# The row transfer matrix of the two-dimensional Ising model in spin-operator form

## 1. Premises and conventions

I take a rectangular lattice of $M$ rows with $N$ sites each, $M,N\ge 2$. Site $j$ of row $m$ carries a classical variable $s_{m,j}=\pm1$. Both directions are periodic: $s_{M+1,j}=s_{1,j}$ and $s_{m,N+1}=s_{m,1}$. Nearest neighbours interact with energy constant $J_1$ between rows and $J_2$ within a row, and there is no field. With $\beta=1/k_BT$ and $K_i=\beta J_i$, the energy $E$ of a configuration is given by

$$-\beta E=K_1\sum_{m=1}^{M}\sum_{j=1}^{N}s_{m,j}s_{m+1,j}+K_2\sum_{m=1}^{M}\sum_{j=1}^{N}s_{m,j}s_{m,j+1}.\tag{1}$$

I take $K_1$ and $K_2$ positive and finite. If $M$ or $N$ equals 2, I read the sums literally, so that the pair concerned appears twice.

Averages are canonical, with partition function $Z=\sum_{\{s\}}e^{-\beta E}$. I define the free energy per site, the correlation function across the rows and its correlation length by

$$-\beta f=\lim_{M\to\infty}\frac{\ln Z}{MN},\qquad G(r)=\lim_{M\to\infty}\langle s_{m,j}\,s_{m+r,j}\rangle,\qquad \xi^{-1}=-\lim_{r\to\infty}\frac{\ln G(r)}{r}.$$

The row length $N$ stays fixed in these limits, so $f$, $G$ and $\xi$ belong to an infinitely long cylinder of circumference $N$. The distance $r\ge0$ and the length $\xi$ are counted in row spacings. By translation invariance $G$ does not depend on $m$ or $j$.

As a model of buckled-dimer rows on Si(001), I give each dimer a variable $\tau_{m,j}=\pm1$ that says which of its two ends is raised. I assume a nearest-neighbour energy that favours opposite tilts in both directions,

$$E=J_1\sum_{m,j}\tau_{m,j}\tau_{m+1,j}+J_2\sum_{m,j}\tau_{m,j}\tau_{m,j+1}.$$

For even $M$ and $N$ the substitution $s_{m,j}=(-1)^{m+j}\tau_{m,j}$ respects the periodic boundaries and reverses the sign of each nearest-neighbour product. It is one-to-one and turns this energy into that of (1). The tilt model therefore has the same $Z$ and $f$, and its correlation function across the rows is $(-1)^rG(r)$.

## 2. The partition function as a trace

I write $\mu=(s_1,\dots,s_N)$ for the configuration of one row. The $2^N$ configurations label an orthonormal basis $|\mu\rangle$. In this basis I define two matrices, one for the bonds between two rows and one for the bonds inside a row:

$$\langle\mu|V_1|\mu'\rangle=\exp\Big(K_1\sum_{j}s_js'_j\Big),\qquad \langle\mu|V_2|\mu'\rangle=\delta_{\mu\mu'}\exp\Big(K_2\sum_{j}s_js_{j+1}\Big).\tag{2}$$

Since $V_2$ is diagonal, the product $V=V_1V_2$ has the elements

$$\langle\mu|V|\mu'\rangle=\exp\Big(K_1\sum_js_js'_j+K_2\sum_js'_js'_{j+1}\Big).$$

Let $\mu_m$ be the configuration of row $m$. The element $\langle\mu_m|V|\mu_{m+1}\rangle$ contains the bonds from row $m$ to row $m+1$ and the bonds inside row $m+1$. As $m$ runs from 1 to $M$, with $\mu_{M+1}=\mu_1$, each term of (1) occurs once. The product of these elements is thus the Boltzmann factor, and

$$Z=\sum_{\mu_1,\dots,\mu_M}\langle\mu_1|V|\mu_2\rangle\langle\mu_2|V|\mu_3\rangle\cdots\langle\mu_M|V|\mu_1\rangle=\operatorname{Tr}V^M.\tag{3}$$

The sums over $\mu_2,\dots,\mu_M$ are matrix multiplications, and the remaining sum over $\mu_1$ is the trace.

## 3. The two factors as spin operators

The row space is the tensor product of $N$ two-dimensional spaces, $|\mu\rangle=|s_1\rangle\otimes\cdots\otimes|s_N\rangle$. On one site, with the basis ordered as $s=+1,-1$, I use the Pauli matrices

$$\sigma^z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad\sigma^x=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The operator $\sigma^\alpha_j$ acts as $\sigma^\alpha$ on site $j$ and as the identity elsewhere, with $\sigma^\alpha_{N+1}=\sigma^\alpha_1$. Thus $\sigma^z_j|\mu\rangle=s_j|\mu\rangle$, while $\sigma^x_j$ reverses $s_j$. Operators on different sites commute.

**Bonds inside a row.** The operator $\sum_j\sigma^z_j\sigma^z_{j+1}$ is diagonal, with eigenvalue $\sum_js_js_{j+1}$ on $|\mu\rangle$. A diagonal matrix is exponentiated entry by entry, so comparison with (2) gives

$$V_2=\exp\Big(K_2\sum_j\sigma^z_j\sigma^z_{j+1}\Big).\tag{4}$$

**Bonds between rows.** The element of $V_1$ in (2) factorises as $\prod_je^{K_1s_js'_j}$. This is the element of a tensor product of $N$ equal matrices, $V_1=t(K_1)\otimes\cdots\otimes t(K_1)$, where

$$t(K)=\begin{pmatrix}e^{K}&e^{-K}\\e^{-K}&e^{K}\end{pmatrix}=e^{K}\,\mathbb 1+e^{-K}\sigma^x.\tag{5}$$

As $\sigma^x$ has the eigenvalues $\pm1$, those of $t(K)$ are $2\cosh K$ and $2\sinh K$.

I now write $t(K_1)$ as a multiple of an exponential. Because $(\sigma^x)^2=\mathbb 1$, the even and odd terms of the exponential series sum separately:

$$e^{a\sigma^x}=\cosh a\;\mathbb 1+\sinh a\;\sigma^x.$$

The matrices $\mathbb 1$ and $\sigma^x$ are linearly independent, so $t(K_1)=A\,e^{K_1^*\sigma^x}$ is equivalent to the two conditions

$$A\cosh K_1^*=e^{K_1},\qquad A\sinh K_1^*=e^{-K_1}.$$

Their ratio fixes $K_1^*$, and the difference of their squares fixes $A$:

$$\tanh K_1^*=e^{-2K_1},\qquad A^2=e^{2K_1}-e^{-2K_1}=2\sinh2K_1.\tag{6}$$

For $K_1>0$ the number $e^{-2K_1}$ lies between 0 and 1, so there is one real solution $K_1^*$, and it is positive. The first condition then selects the positive root for $A$.

Two further forms of (6) follow by expressing $e^{-2K_1^*}$ and $\sinh 2K_1^*$ through $\tanh K_1^*$:

$$e^{-2K_1^*}=\frac{1-e^{-2K_1}}{1+e^{-2K_1}}=\tanh K_1,\qquad \sinh2K_1^*=\frac{2e^{-2K_1}}{1-e^{-4K_1}}=\frac{1}{\sinh2K_1}.\tag{7}$$

The map $K_1\mapsto K_1^*$ is therefore its own inverse. It is decreasing, and weak coupling between the rows corresponds to large $K_1^*$.

Each of the $N$ sites contributes one factor $A$. The $\sigma^x_j$ commute with one another, so their exponents add:

$$V_1=A^N\prod_je^{K_1^*\sigma^x_j}=(2\sinh2K_1)^{N/2}\exp\Big(K_1^*\sum_j\sigma^x_j\Big).$$

Multiplying by (4), I obtain the row transfer matrix in spin-operator form:

$$\boxed{V=(2\sinh2K_1)^{N/2}\exp\Big(K_1^*\sum_{j=1}^N\sigma^x_j\Big)\exp\Big(K_2\sum_{j=1}^N\sigma^z_j\sigma^z_{j+1}\Big),\qquad\tanh K_1^*=e^{-2K_1}.}\tag{8}$$

## 4. The spectrum

The matrix $V$ is not symmetric, since its element between $\mu$ and $\mu'$ contains the internal bonds of $\mu'$ but not those of $\mu$. Replacing $K_2$ by $K_2/2$ in (4) gives an invertible diagonal square root $V_2^{1/2}$, with which I define

$$W=V_2^{1/2}\,V\,V_2^{-1/2}=V_2^{1/2}\,V_1\,V_2^{1/2}.\tag{9}$$

Being similar to $V$, the matrix $W$ has the same eigenvalues. I need three of its properties.

1. It is real and symmetric, because $V_1$ and $V_2^{1/2}$ are. It therefore has a real orthonormal eigenbasis $|\phi_a\rangle$, $a=0,\dots,2^N-1$.
2. It is positive definite. The eigenvalues of $V_1$ are products of the positive numbers $2\cosh K_1$ and $2\sinh K_1$. For a real vector $v\neq0$ it follows that $v^{\mathsf T}Wv=u^{\mathsf T}V_1u>0$, with $u=V_2^{1/2}v$.
3. All its entries in the basis $|\mu\rangle$ are strictly positive. By the Perron–Frobenius theorem for such matrices, its largest eigenvalue is simple, and the eigenvector can be chosen with $\langle\mu|\phi_0\rangle>0$ for each $\mu$.

I can thus order the eigenvalues as

$$\lambda_0>\lambda_1\ge\lambda_2\ge\dots\ge\lambda_{2^N-1}>0.$$

The operator $P=\prod_j\sigma^x_j$ reverses the whole row. It commutes with each $\sigma^x_j$ and obeys $P\sigma^z_jP=-\sigma^z_j$, so it commutes with $\sigma^z_j\sigma^z_{j+1}$ and hence with $W$. Since $P$ permutes the basis states, $P|\phi_0\rangle$ is again a normalised eigenvector for $\lambda_0$ with positive components. It must equal $|\phi_0\rangle$, and consequently

$$\langle\phi_0|\sigma^z_j|\phi_0\rangle=\langle\phi_0|P\sigma^z_jP|\phi_0\rangle=-\langle\phi_0|\sigma^z_j|\phi_0\rangle=0.\tag{10}$$

Two sum rules constrain the eigenvalues. Each diagonal element of $V_1$ is $e^{NK_1}$, and the argument that led to (3), applied along a row, gives $\operatorname{Tr}V_2=\operatorname{Tr}t(K_2)^N$. Further, both exponents in (8) are traceless, so both exponentials have determinant 1. Hence

$$\sum_a\lambda_a=e^{NK_1}\big[(2\cosh K_2)^N+(2\sinh K_2)^N\big],\qquad\Big(\prod_a\lambda_a\Big)^{1/2^N}=(2\sinh2K_1)^{N/2}.\tag{11}$$

## 5. The free energy

By (3) and (9), $Z=\sum_a\lambda_a^M$. This sum has $2^N$ positive terms, of which $\lambda_0^M$ is the largest, so $\lambda_0^M\le Z\le2^N\lambda_0^M$. Taking logarithms and dividing by $MN$ gives

$$0\le\frac{\ln Z}{MN}-\frac{\ln\lambda_0}{N}\le\frac{\ln2}{M}.$$

The right-hand side is independent of $N$ and vanishes as $M\to\infty$. Therefore

$$\boxed{-\beta f=\frac{\ln\lambda_0}{N}.}\tag{12}$$

The entries of $W$ are analytic functions of $T$ for $T>0$, and $\lambda_0$ is a simple, positive root of the characteristic polynomial. By the implicit function theorem $\lambda_0$, and with it $f$, is analytic in $T$. A singularity of the free energy at positive temperature thus requires the further limit $N\to\infty$.

## 6. The correlation length

### Spectral form of the correlations

Let $X(\mu)$ and $Y(\mu)$ be real functions of a row configuration, and let $\hat X$ and $\hat Y$ be the diagonal matrices with these entries. Inserting $X(\mu_m)$ and $Y(\mu_{m+r})$ into the sum (3) places $\hat X$ and $\hat Y$ in the trace, $r$ factors of $V$ apart. Diagonal matrices commute with $V_2^{\pm1/2}$, so by (9) I may replace $V$ by $W$. For $0\le r\le M$,

$$\langle X(\mu_m)Y(\mu_{m+r})\rangle=\frac{\operatorname{Tr}\big(\hat XW^r\hat YW^{M-r}\big)}{\operatorname{Tr}W^M}=\frac{\sum_{a,b}\langle\phi_b|\hat X|\phi_a\rangle\lambda_a^r\langle\phi_a|\hat Y|\phi_b\rangle\lambda_b^{M-r}}{\sum_b\lambda_b^M}.$$

I divide numerator and denominator by $\lambda_0^M$ and let $M\to\infty$ at fixed $r$. The terms with $b\ge1$ vanish because $\lambda_b<\lambda_0$, leaving

$$\langle X(\mu_m)Y(\mu_{m+r})\rangle=\sum_a\langle\phi_0|\hat X|\phi_a\rangle\langle\phi_a|\hat Y|\phi_0\rangle\Big(\frac{\lambda_a}{\lambda_0}\Big)^r.\tag{13}$$

All matrix elements are real and symmetric, so (13) is unchanged when $X$ and $Y$ are exchanged. Setting $Y=1$ gives $\langle X\rangle=\langle\phi_0|\hat X|\phi_0\rangle$.

For $X=Y=s_j$ the term $a=0$ drops out by (10):

$$G(r)=\sum_{a\ge1}\langle\phi_a|\sigma^z_j|\phi_0\rangle^2\Big(\frac{\lambda_a}{\lambda_0}\Big)^r.\tag{14}$$

The weights in this sum are non-negative, and by completeness they add up to $\langle\phi_0|(\sigma^z_j)^2|\phi_0\rangle=1$. Let $w$ be the total weight of the states with $\lambda_a=\lambda_1$. Keeping these terms and dropping the rest gives a lower bound, and replacing each $\lambda_a$ by $\lambda_1$ gives an upper bound:

$$w\Big(\frac{\lambda_1}{\lambda_0}\Big)^r\le G(r)\le\Big(\frac{\lambda_1}{\lambda_0}\Big)^r.\tag{15}$$

### The weight of the second eigenvalue is positive

For (15) to fix the decay rate I must show that $w>0$. I use the Fortuin–Kasteleyn–Ginibre (FKG) inequality: in a finite Ising system with non-negative pair couplings, two functions that are non-decreasing in each spin have non-negative covariance. The energy (1) meets this condition, and the inequality survives the limit $M\to\infty$.

I define two functions of a row,

$$S(\mu)=\sum_js_j,\qquad g(\mu)=\frac{\langle\mu|\phi_1\rangle}{\langle\mu|\phi_0\rangle}.$$

The denominator is positive by property 3. By construction $\hat g|\phi_0\rangle=|\phi_1\rangle$, so $\langle g\rangle=0$, and (13) gives $\langle g(\mu_m)g(\mu_{m+r})\rangle=(\lambda_1/\lambda_0)^r$. By (10), $\langle S\rangle=0$ as well.

Let $C=\max_\mu|g(\mu)|$. Turning one spin from $-1$ to $+1$ raises $CS$ by $2C$ and changes $g$ by at most $2C$ in magnitude. Both $CS+g$ and $CS-g$ are therefore non-decreasing. I apply the FKG inequality to the first in row $m$ and the second in row $m+r$. The means vanish, and the two cross terms cancel by the symmetry of (13), so

$$\Big(\frac{\lambda_1}{\lambda_0}\Big)^r\le C^2\sum_{a\ge1}\langle\phi_a|\hat S|\phi_0\rangle^2\Big(\frac{\lambda_a}{\lambda_0}\Big)^r.\tag{16}$$

Now suppose $w=0$. By (14), $w$ is the limit of $G(r)(\lambda_0/\lambda_1)^r$ as $r\to\infty$, so it is the same for each $j$. Then none of the vectors $\sigma^z_j|\phi_0\rangle$ has a component in the eigenspace of $\lambda_1$, and neither has their sum $\hat S|\phi_0\rangle$. Each surviving term on the right of (16) has $\lambda_a<\lambda_1$. Dividing by $(\lambda_1/\lambda_0)^r$ and letting $r\to\infty$ gives $1\le0$, a contradiction. Hence $w>0$.

Taking logarithms in (15), I find that $-r^{-1}\ln G(r)$ lies between $\ln(\lambda_0/\lambda_1)$ and $\ln(\lambda_0/\lambda_1)-r^{-1}\ln w$. The two bounds meet as $r\to\infty$:

$$\boxed{\xi^{-1}=\ln\frac{\lambda_0}{\lambda_1}.}\tag{17}$$

Equations (3) and (8) hold for the periodic, field-free, nearest-neighbour lattice with finite positive couplings at any $M,N\ge2$. Equations (12) and (17) require in addition $M\to\infty$ at fixed $N$.

## 7. Weak and strong coupling within the rows

The eigenvalues of a symmetric matrix depend continuously on its entries, so I can take limits in $K_2$ at fixed $N$ and $K_1$ directly on $W$.

**Independent columns.** For $K_2\to0$, $W$ tends to $V_1$. Its two largest eigenvalues are $(2\cosh K_1)^N$ and $(2\cosh K_1)^{N-1}\,2\sinh K_1$. With (7), this gives $\xi^{-1}\to\ln\coth K_1=2K_1^*$.

**Rigid rows.** In the two uniform rows $\sum_js_js_{j+1}=N$. Any other row has at least two broken bonds, and the sum is at most $N-4$. For $K_2\to\infty$, the matrix $e^{-NK_2/2}V_2^{1/2}$ thus tends to the projector on the two uniform rows. Between these states $V_1$ has the elements $e^{\pm NK_1}$, so $e^{-NK_2}W$ tends to $t(NK_1)$ on this subspace and to zero elsewhere. The non-zero eigenvalues are $2\cosh NK_1$ and $2\sinh NK_1$, and $\xi^{-1}\to\ln\coth NK_1$.

Griffiths' second inequality states that, for non-negative couplings in zero field, any two products of spins have non-negative covariance. The derivative of $\langle s_{m,j}s_{m+r,j}\rangle$ with respect to $K_2$ is a sum of such covariances. Hence $G(r)$ and $\xi$ are non-decreasing in $K_2$, and the two limits are bounds:

$$\frac{1}{\ln\coth K_1}\le\xi\le\frac{1}{\ln\coth NK_1}.\tag{18}$$

The normalised symmetric combination of the two uniform rows has the expectation value $2e^{NK_2}\cosh NK_1$ for $W$. By the Rayleigh principle this cannot exceed $\lambda_0$, so (12) gives

$$f\le-J_2-\frac{k_BT}{N}\ln(2\cosh NK_1).\tag{19}$$

## 8. Numerical illustration: buckled-dimer rows

For the tilt model of Si(001) in Section 1, I assume a strong intra-row coupling $J_2$ = 25 meV and a weak inter-row coupling $J_1$ = 2.5 meV. Both are model parameters, and the results below are those of the model. I take periodic rows of $N$ = 4 dimers at $T$ = 300 K.

The reduced couplings are $K_1$ = 0.0967 and $K_2$ = 0.967. Equation (6) gives $K_1^*$ = 1.170, and the prefactor in (8) is 0.1515. I build the $16\times16$ matrix $W$ from (8) and (9) and diagonalise it. The three largest eigenvalues are

- $\lambda_0$ = 114.52,
- $\lambda_1$ = 38.72,
- $\lambda_2$ = 1.572.

The sixteen eigenvalues have the sum 158.64 and the geometric mean 0.1515, in agreement with the two sum rules (11).

Equation (12) gives $f$ = −30.64 meV per dimer, below the rigid-row bound (19) of −29.95 meV. Equation (17) gives a correlation length across the rows of $\xi$ = 0.922 row spacings. The bounds (18) are 0.427 for independent columns and 1.00 for rigid rows, so $\xi$ lies closer to the rigid-row value.

The intra-row coupling $J_2$ is varied in the figure, which shows $\xi$ from (17) at fixed $J_1$ = 2.5 meV, $N$ = 4 and $T$ = 300 K. The correlation length rises monotonically between the two bounds (18), starting at the independent-column value for $J_2=0$ and levelling off at the rigid-row value. At the assumed $J_2$ = 25 meV it has covered 86 percent of this interval, so a stronger coupling within the rows would lengthen $\xi$ only a little.

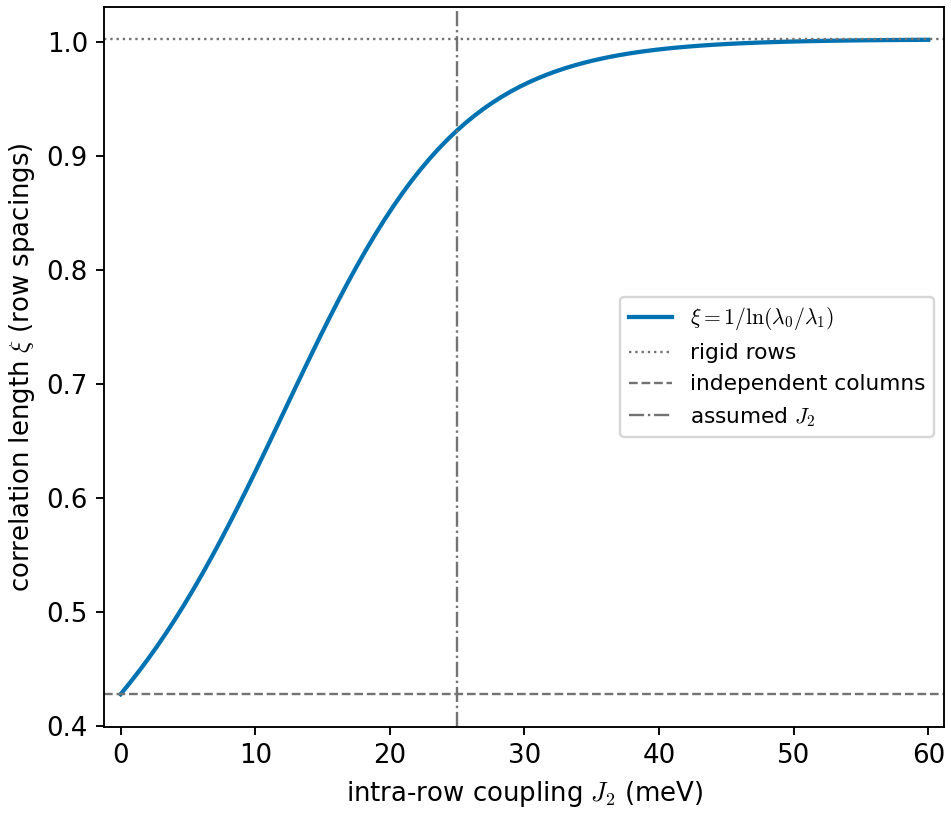

The second eigenvalue is simple here and carries the weight $w$ = 0.9155. The correlation function (14) and its bounds (15) are:

| $r$ | $w(\lambda_1/\lambda_0)^r$ | $G(r)$ | $(\lambda_1/\lambda_0)^r$ |
|---|---|---|---|
| 1 | 0.3095 | 0.3105 | 0.3381 |
| 2 | 0.1046 | 0.1047 | 0.1143 |
| 3 | 0.03538 | 0.03538 | 0.03864 |

Two neighbouring dimers have opposite tilts when their variables $s$ and $s'$ are equal, which happens with probability $\tfrac12(1+\langle ss'\rangle)$. Within a row, $\langle ss'\rangle=\langle\phi_0|\sigma^z_j\sigma^z_{j+1}|\phi_0\rangle$ = 0.898, and neighbours tilt oppositely with probability 0.949. Between adjacent rows, $\langle ss'\rangle=G(1)$, and they tilt oppositely with the smaller probability 0.655.